**Question.** In a Morse model of H$_2$, how many levels with $l=12$ lie below the level $(n,l)=(3,0)$? Here $n=0,1,2,\dots$ counts interior nodes.

**Model.** I take atoms of mass 1.008 amu, so $\mu$ is half of that, and assumed parameters $D=4.7$ eV, $a=1.9$ Å$^{-1}$, $r_e=0.74$ Å. I hold the centrifugal term at its value at $r_e$ and let $y=a(r-r_e)$ run over the whole line. With $K=\hbar^2a^2/2\mu$, $\lambda=\sqrt{D/K}$ and $e=E/K$, measured from the bottom of the $l=0$ well,

$$-u''+w_l\,u=e\,u,\qquad w_l=\lambda^2(1-e^{-y})^2+b_l,\qquad b_l=\frac{l(l+1)}{(ar_e)^2}.$$

In $w_l$, $e^{-y}$ is the exponential function.

## Wrong attempt

1. At each $l$, state $n$ has $n$ interior nodes.
2. Fewer nodes mean lower energy, so $(0,12)$, $(1,12)$ and $(2,12)$ lie below $(3,0)$.
3. For $n\ge3$, $E_{n,12}\ge E_{3,12}>E_{3,0}$, because $b_l>0$.

Wrong answer: 3 levels.

## Symptom

With $z=2\lambda e^{-y}$ and $s=\lambda-n-\tfrac12>0$, the function $u=z^s e^{-z/2}L_n^{(2s)}(z)$ solves the equation with

$$E_{n,l}=K\left[\lambda^2-(\lambda-n-\tfrac12)^2+b_l\right].$$

| Level $(n,l)$ | Energy (eV) |
|---|---|
| $(3,0)$ | 1.67 |
| $(0,12)$ | 1.44 |
| $(1,12)$ | 1.94 |
| $(2,12)$ | 2.41 |

The two-node level $(2,12)$ lies above the three-node level $(3,0)$.

## Faulty line

Line 2. It compares node numbers across two different potentials, $w_0$ and $w_{12}$.

## Mended derivation

I fix $l$ and take the solution $u$ that decays as $y\to-\infty$. Setting $u=\rho\sin\theta$, $u'=\rho\cos\theta$ gives

$$\theta'=\cos^2\theta+(e-w_l)\sin^2\theta,\qquad \rho^2\,\frac{\partial\theta}{\partial e}=\int_{-\infty}^{y}u^2\,dy'>0.$$

At a node $\theta=m\pi$ and $\theta'=1$, so $\theta$ crosses each multiple of $\pi$ once, upwards. At fixed $y$, $\theta$ rises with $e$.

For $e\le b_l$, $u''$ has the sign of $u$, and there are no nodes. Below the threshold $\lambda^2+b_l$, put $q^2=\lambda^2+b_l-e$. As $y\to\infty$, the growing solution has the stable angle $\arctan(1/q)$ modulo $\pi$; the decaying one has the unstable angle $-\arctan(1/q)$. When $e$ rises through an eigenvalue, $\theta$ passes the unstable angle and its limit jumps by $\pi$: one node enters from infinity. Hence, below threshold,

$$\text{nodes of }u\text{ at }e=\text{levels of the same }l\text{ strictly below }e.$$

State $n$ therefore has $n$ nodes. Applying the monotonicity from both ends makes the nodes of successive states of one $l$ interlace.

For $l=12$ I need the nodes at $E_{3,0}$ in $w_{12}$. The condition $E_{n,l}<E_{3,0}$ reads

$$n<\lambda-\tfrac12-\sqrt{(\lambda-\tfrac72)^2+b_l}=0.453.$$

Correct answer: **1** level.

All three curves rise with $l$ and cross the horizontal line at $E_{3,0}$, the one for $n=2$ first and the one for $n=0$ last. They show $E_{n,l}$ with $l$ drawn as a continuous variable, for atoms of mass 1.008 amu and fixed $D=4.7$ eV, $a=1.9$ Å$^{-1}$ and $r_e=0.74$ Å. At $l=12$, marked by the vertical line, only the curve for $n=0$ is still below $E_{3,0}$.

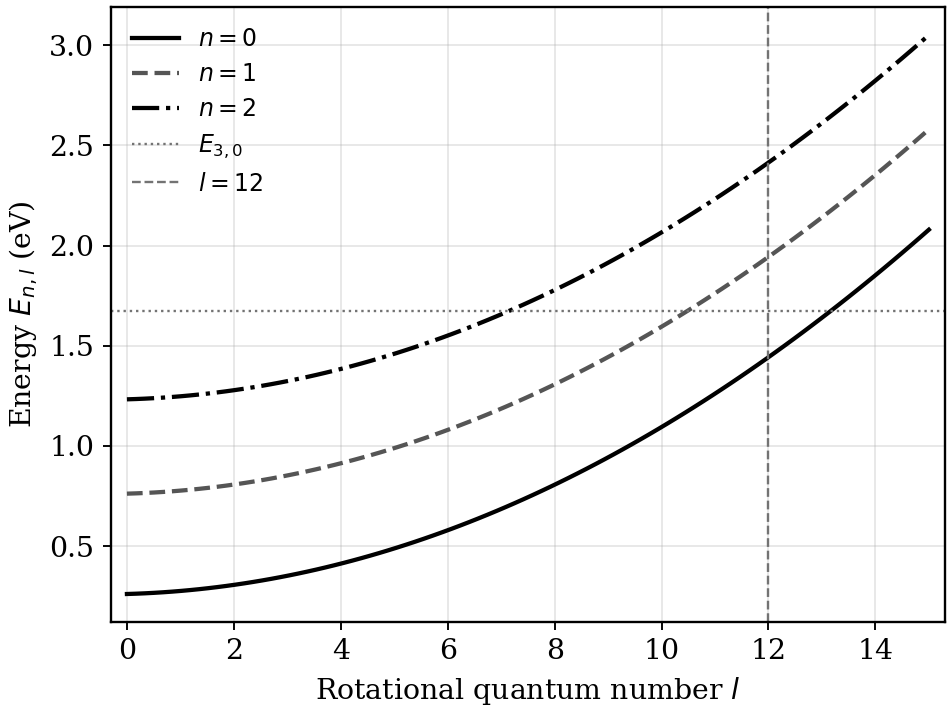

## Size of the error

The attempt counts 3 levels instead of 1, an excess of 2. It misplaces $(2,12)$ by at least 0.741 eV, the height of that level above $(3,0)$.